# A lower bound on D-efficiency from the largest prediction variance

## Premises and claim

**Student:** I am modelling a nitride deposition with three factors, and I want to judge a Box–Behnken design over the full cube of settings. D-efficiency compares my design with the best one. How can I say anything about it without finding the best one?

**Lecturer:** By bounding all competitors at once. Let the settings $x$ lie in a compact region $\mathcal X$. Let the mean response be $f(x)^{\mathsf T}\beta$, with $p$ unknown coefficients $\beta$ and a column $f$ of $p$ continuous real functions. A design is a finite list of settings $x^{(i)}$ in $\mathcal X$ with weights $w_i\ge 0$ that sum to 1. In an experiment of $N$ runs, $w_i$ is the fraction of the runs made at $x^{(i)}$. Define the information matrix, the normalised prediction variance and its maximum by

$$M=\sum_i w_i\,f(x^{(i)})f(x^{(i)})^{\mathsf T},\qquad d(x)=f(x)^{\mathsf T}M^{-1}f(x),\qquad d_{\max}=\max_{x\in\mathcal X}d(x). \tag{1}$$

We require $M$ to be nonsingular, hence positive definite. For uncorrelated errors of equal variance $\sigma^2$, the least-squares coefficients have covariance $\sigma^2M^{-1}/N$, and the fitted mean at $x$ has variance $\sigma^2d(x)/N$.

**Student:** You have not shown that a best design exists.

**Lecturer:** The information matrices form the convex hull of the matrices $f(x)f(x)^{\mathsf T}$. The convex hull of a compact set in finitely many dimensions is compact, so the determinant attains its maximum at some $M^*$. The claim is

$$E_D\equiv\left(\frac{\det M}{\det M^*}\right)^{1/p}\ \ge\ \frac{p}{d_{\max}}. \tag{2}$$

**Student:** Determinants change when I rescale the regressors. Does the claim depend on my coding?

**Lecturer:** Replace $f$ by $Tf$ with $T$ invertible. Every information matrix is multiplied by $T$ on the left and $T^{\mathsf T}$ on the right, so $(\det T)^2$ cancels in the ratio and $T$ cancels in $d$. We can use that freedom. Factor $M=LL^{\mathsf T}$ and put $g(x)=L^{-1}f(x)$, so that $|g(x)|^2=d(x)$.

Now take any competing design $\eta$, with settings $z^{(j)}$ in $\mathcal X$, weights $v_j$ and information matrix $M_\eta$. With $g_j=g(z^{(j)})$,

$$A\equiv\sum_j v_j\,g_jg_j^{\mathsf T}=L^{-1}M_\eta (L^{-1})^{\mathsf T},\qquad \det A=\frac{\det M_\eta}{\det M},\qquad |g_j|^2\le d_{\max}. \tag{3}$$

For a positive semidefinite matrix $B$ of size $n$, write $\Phi(B)=(\det B)^{1/n}$. It suffices to prove, for every competitor,

$$\Phi(A)\le\frac{d_{\max}}{p}, \tag{4}$$

because the choice $M_\eta=M^*$ gives $\Phi(A)=1/E_D$. I shall prove (4) twice, starting each time from (3).

## First derivation: eigenvalues and a trace

**Lecturer:** The matrix $A$ is symmetric and positive semidefinite, so it has real eigenvalues $\lambda_1,\dots,\lambda_p\ge0$. Their product is $\det A$ and their sum is the trace. Since the trace of $g_jg_j^{\mathsf T}$ is $|g_j|^2$,

$$\sum_{r=1}^p\lambda_r=\operatorname{tr}A=\sum_j v_j\,d(z^{(j)})\equiv\bar d_\eta. \tag{5}$$

This is the prediction variance of your design, averaged over the competitor's settings.

**Student:** Then the unknown design is still there. I know neither its settings nor its weights.

**Lecturer:** The weights are nonnegative and sum to 1, and each $d(z^{(j)})$ is at most $d_{\max}$. Hence $\bar d_\eta\le d_{\max}$, wherever the competitor puts its runs.

**Student:** That limits a sum of eigenvalues. I need their product.

**Lecturer:** If an eigenvalue vanishes, $\det A=0$ and (4) holds. Otherwise let $\bar\lambda=\bar d_\eta/p$ be their mean, and apply $\ln t\le t-1$ to each ratio $\lambda_r/\bar\lambda$:

$$\sum_{r=1}^p\ln\frac{\lambda_r}{\bar\lambda}\ \le\ \sum_{r=1}^p\left(\frac{\lambda_r}{\bar\lambda}-1\right)=0.$$

Thus $\det A\le\bar\lambda^{\,p}$, which is the inequality of the arithmetic and geometric means. Equality holds precisely when all the eigenvalues are equal, since $\ln t=t-1$ requires $t=1$. Altogether,

$$\Phi(A)\ \le\ \frac{\bar d_\eta}{p}\ \le\ \frac{d_{\max}}{p}. \tag{6}$$

That proves (4), and with it (2).

**Student:** If $d_{\max}$ were below $p$, you would have certified an efficiency above 1.

**Lecturer:** Let your design be its own competitor. Then $A$ is the identity, and (5) gives $\sum_i w_i\,d(x^{(i)})=p$. A maximum is at least as large as an average, so $d_{\max}\ge p$. If $d_{\max}=p$, then (2) forces $E_D=1$ and the design is D-optimal.

**Student:** You used two inequalities in a row. Perhaps a better function of $p$ and $d_{\max}$ exists.

**Lecturer:** Take $f(x)=x$ on the unit ball in $p$ dimensions. Put weight $1/p$ on each coordinate axis at distance $t$ from the origin, with $0<t\le1$. Then $M=t^2I/p$ and $d_{\max}=p/t^2$. The design with $t=1$ has $d_{\max}=p$ and is therefore optimal, so $E_D=t^2=p/d_{\max}$. The bound is attained for every $p$ and every $d_{\max}\ge p$, and no larger function of these two numbers can hold for all models.

If the model has a constant term, more can be said. Equality in (2) requires equal eigenvalues, so $M^*=\bar\lambda M$. The diagonal entry that belongs to the constant term is 1 in both matrices, so $\bar\lambda=1$. In such a model the inequality is strict for every design that is not optimal.

## Second derivation: random volumes and Kronecker powers

**Student:** That argument rests on trading the determinant for a trace. Can you reach (4) without eigenvalues and without the inequality of the means?

**Lecturer:** Yes, by reading the determinant as a mean squared volume. I shall need this in every dimension, so take any finite family of vectors $h_j$ in $n$ dimensions, with $|h_j|^2\le D$ and nonnegative weights $q_j$ that sum to 1. Put $B=\sum_j q_jh_jh_j^{\mathsf T}$.

Draw $n$ vectors from the family independently, with probabilities $q_j$, and make them the columns of a square matrix $H$. The Leibniz formula, used twice, gives a sum over pairs of permutations $\rho$ and $\tau$:

$$(\det H)^2=\sum_{\rho,\tau}\operatorname{sgn}\rho\,\operatorname{sgn}\tau\prod_{m=1}^n H_{\rho(m),m}\,H_{\tau(m),m}.$$

Each factor in the product involves a single column. The columns are independent, so the average of the product is the product of the averages, $\prod_m B_{\rho(m),\tau(m)}$. For fixed $\rho$, the sum over $\tau$ with its sign is the determinant of $B$ with permuted rows, namely $\operatorname{sgn}\rho\,\det B$. Each of the $n!$ permutations $\rho$ therefore contributes $\det B$, and

$$\big\langle(\det H)^2\big\rangle=n!\,\det B. \tag{7}$$

**Student:** Independent draws can pick the same vector twice.

**Lecturer:** Those draws have zero volume, and they are included in the average. Next we bound each volume. Subtract from each column its projection on the span of the earlier columns. This leaves the determinant unchanged and lengthens no column. The new columns are orthogonal, so the squared determinant is the product of their squared lengths. We obtain Hadamard's inequality in the form $(\det H)^2\le D^n$, and (7) gives $\det B\le D^n/n!$.

The exponential series has positive terms, so $e^n\ge n^n/n!$, or $(n!)^{1/n}\ge n/e$. Therefore

$$\Phi(B)\ \le\ \frac{D}{(n!)^{1/n}}\ \le\ e\,\frac{D}{n}. \tag{8}$$

**Student:** With $B=A$, $n=p$ and $D=d_{\max}$, that misses (4) by a factor $e$. You have proved a weaker theorem.

**Lecturer:** The factor $e$ is the same in every dimension, and we can use that to remove it. For a positive integer $k$, form all the Kronecker products

$$g_{j_1}\otimes g_{j_2}\otimes\cdots\otimes g_{j_k},\qquad\text{with weights }v_{j_1}v_{j_2}\cdots v_{j_k}.$$

These weights are nonnegative and sum to 1. The vectors have $n=p^k$ components. Lengths multiply under the Kronecker product, so their squared lengths are at most $D=d_{\max}^k$. The sums over $j_1,\dots,j_k$ separate, so their matrix $B$ is $A^{\otimes k}$, the Kronecker product of $k$ copies of $A$.

For positive semidefinite $U$ of size $l$ and $V$ of size $m$, write $U\otimes V=(U\otimes I)(I\otimes V)$. The second factor is block diagonal with $l$ copies of $V$. After the same reordering of rows and columns, the first is block diagonal with $m$ copies of $U$. Hence

$$\det(U\otimes V)=(\det U)^m(\det V)^l,\qquad \Phi(U\otimes V)=\Phi(U)\,\Phi(V).$$

It follows that $\Phi(A^{\otimes k})=\Phi(A)^k$. Applying (8) to the product family and taking the $k$th root gives

$$\Phi(A)^k\le e\,\frac{d_{\max}^k}{p^k},\qquad\text{so}\qquad \Phi(A)\le e^{1/k}\,\frac{d_{\max}}{p}. \tag{9}$$

The left side of the last inequality does not depend on $k$. Letting $k\to\infty$ gives (4), and with it (2).

**Student:** Don't you need the product family to be an optimal design for some larger experiment?

**Lecturer:** No. We proved (8) for any weighted family of vectors of bounded length. Optimality enters at the last step, when we choose $M_\eta=M^*$ in (4).

## What each route assumes

**Student:** Then which premises do the two routes share?

**Lecturer:** Those behind (3). Your matrix $M$ is nonsingular. Both designs use the same regressors and the same region, and their weights are nonnegative and sum to 1. The number $d_{\max}$ bounds $d$ at every setting that a competitor may use. Any larger number may replace it, at the price of a weaker bound.

Compactness and continuity served to make the two maxima exist. The premises about the errors served to read $d$ as a variance, and neither proof uses a normal distribution. Designs with $N$ runs are among the weighted designs, so (2) also bounds your efficiency relative to the best design with $N$ runs.

**Student:** And where do they differ?

**Lecturer:** The first route uses the spectral theorem for symmetric matrices, the linearity of the trace and $\ln t\le t-1$. It stays in $p$ dimensions. It supplies the intermediate bound $\bar d_\eta/p$ in (6) and the condition for equality.

The second uses the Leibniz formula, Hadamard's inequality, the determinant of a Kronecker product and a limit. It applies (8) in the dimensions $p^k$, and the $k$th root of the constant $e$ tends to 1 as $k\to\infty$. Its independent draws are a construction of the proof and place no condition on the experimental runs. Because (9) keeps a factor above 1 at every finite $k$, this route reaches the bound as a limit.

## The Box–Behnken design on the cube

**Student:** Now my deposition. Temperature, pressure and gas ratio are coded as $x_1,x_2,x_3$, each between $-1$ and $1$. I assume a full quadratic model for the film thickness: a constant, three linear terms, three products and three squares, so $p=10$. The design has one run at each of the 12 edge midpoints of the cube and 3 runs at the centre, so $N$ is 15. How do I maximise $d$ over a continuum of settings?

**Lecturer:** Consider any design on the levels $-1,0,1$ that is unchanged by sign changes and permutations of the coordinates. With brackets now denoting design averages, put

$$a=\langle x_1^2\rangle=\langle x_1^4\rangle,\qquad b=\langle x_1^2x_2^2\rangle,\qquad c=a+2b-3a^2,$$

and suppose $a>b>0$ and $c>0$. Moments with an odd power vanish, so $M$ splits into three blocks. The linear terms give $aI$ and the products give $bI$, each of size 3. The third block belongs to the constant and the squares $u_r=x_r^2$.

Eliminating the constant from that block leaves the covariance matrix $C$ of the $u_r$, with diagonal entries $a-a^2$ and off-diagonal entries $b-a^2$. Its eigenvalue is $c$ along $(1,1,1)$ and $a-b$ in the two perpendicular directions. Therefore

$$\det M=a^3b^3(a-b)^2c. \tag{10}$$

Put $S=u_1+u_2+u_3$ and $Q=\sum_r(u_r-S/3)^2$. The linear block contributes $S/a$ to $d$. The product block contributes $(u_1u_2+u_1u_3+u_2u_3)/b=(S^2/3-Q/2)/b$. The third block contributes 1 plus the quadratic form of $C^{-1}$ in the deviations $u_r-a$, which is $(S-3a)^2/(3c)+Q/(a-b)$. The sum is

$$d=1+\frac Sa+\frac{S^2}{3b}+\left(\frac1{a-b}-\frac1{2b}\right)Q+\frac{(S-3a)^2}{3c}. \tag{11}$$

If $a\le3b$, the coefficient of $Q$ is nonnegative and $d$ is convex in $(u_1,u_2,u_3)$. Every point of the cube $0\le u_r\le1$ is a convex combination of its vertices, so the maximum is attained at a vertex. By symmetry there are four cases to compare.

Your design has $a=8/N$ and $b=4/N$, which meets the condition, and $c$ is 0.213. Equation (11) gives:

| Setting | $S$ | $Q$ | $d$ |
|---|---|---|---|
| Centre | 0 | 0 | 5.000 |
| Face centre | 1 | 2/3 | 5.938 |
| Edge midpoint | 2 | 2/3 | 11.25 |
| Corner | 3 | 0 | 20.94 |

The maximum is at the corners, where you have no runs. The certified lower bound $p/d_{\max}$ is 0.4776. The second route approaches it through $e^{-1/k}p/d_{\max}$, which is 0.1757 for $k=1$, 0.2897 for $k=2$ and 0.4322 for $k=10$.

**Student:** So my design is less than half efficient?

**Lecturer:** That does not follow from a lower bound. We can enclose the efficiency by applying the theorem to a second design. Let $\eta$ divide its total weight among the corners, the edge midpoints and the centre in the assumed trial ratio 15 : 13 : 2, evenly within each class. With total weights $w_{\mathrm c}$ on the corners and $w_{\mathrm e}$ on the edges, $a=w_{\mathrm c}+2w_{\mathrm e}/3$ is 0.7889 and $b=w_{\mathrm c}+w_{\mathrm e}/3$ is 0.6444, so again $a\le3b$.

Its own prediction variances, in the order of the table, are 9.859, 9.837, 9.915 and 10.09. By (2), its efficiency lies between 0.9908 and 1. Equation (10) gives determinants of 4.364 × 10⁻⁵ for your design and 5.778 × 10⁻⁴ for $\eta$. Since

$$E_D=\left(\frac{\det M}{\det M_\eta}\right)^{1/p}\left(\frac{\det M_\eta}{\det M^*}\right)^{1/p},$$

your efficiency lies between 0.7653 and 0.7724, and we have not computed $M^*$.

**Student:** Then where did the first certificate lose so much?

**Lecturer:** In both steps of (6). For this competitor the three members of that chain are 1.295, 1.568 and 2.094. The first gap arises because the eigenvalues of $A$ are unequal. The second arises because $\eta$ puts part of its weight on settings where your $d$ is below its maximum.

The plot below follows (11) for your design, with its 3 centre runs, and for $\eta$, along straight segments of unit length from the centre through the face centre $(1,0,0)$ and the edge midpoint $(1,1,0)$ to the corner $(1,1,1)$. Your $d$ lies well below $p$ on the first segment and climbs steeply on the last, to 20.94 at the corner, which alone sets your certificate. The curve for $\eta$ comes close to $p$ at all four of these settings and never exceeds 10.09, so its certificate is close to 1.

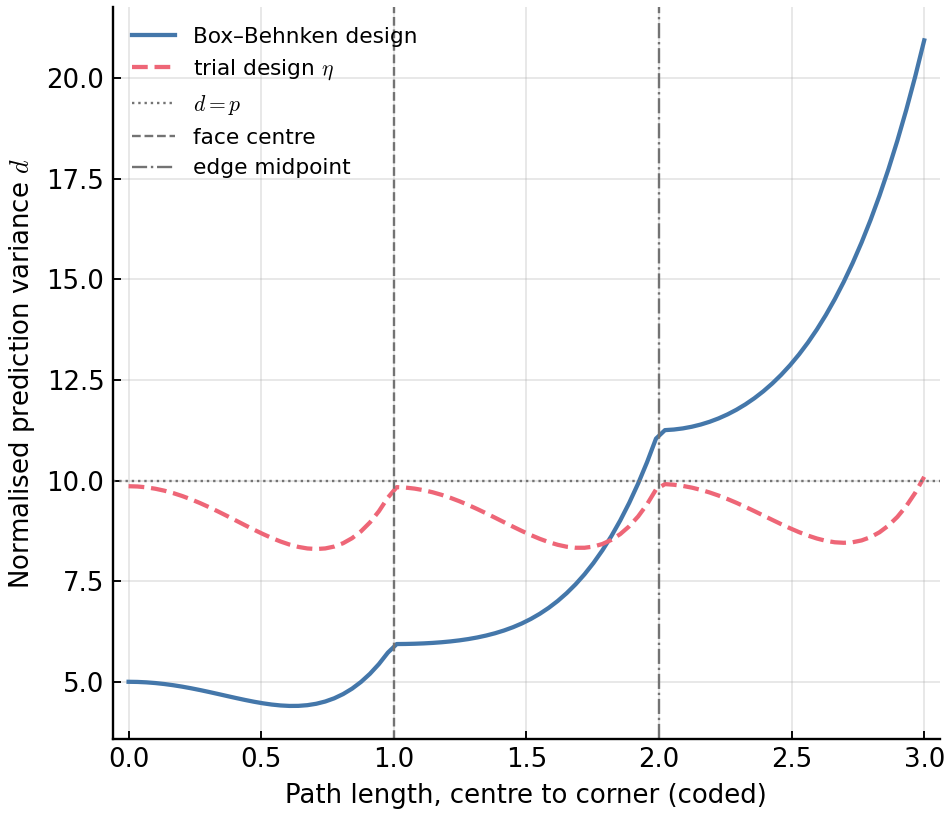

**Student:** I could get a better number by taking the maximum over my own runs. That gives $p/d$ equal to 0.8889 at the edge midpoints.

**Lecturer:** That number certifies your design against competitors confined to the edge midpoints and the centre. On the cube it is false, because it exceeds the upper limit 0.7724 that we just proved. A competitor on the cube may use the corners, so the condition $|g_j|^2\le d_{\max}$ in (3) requires the maximum over the whole cube.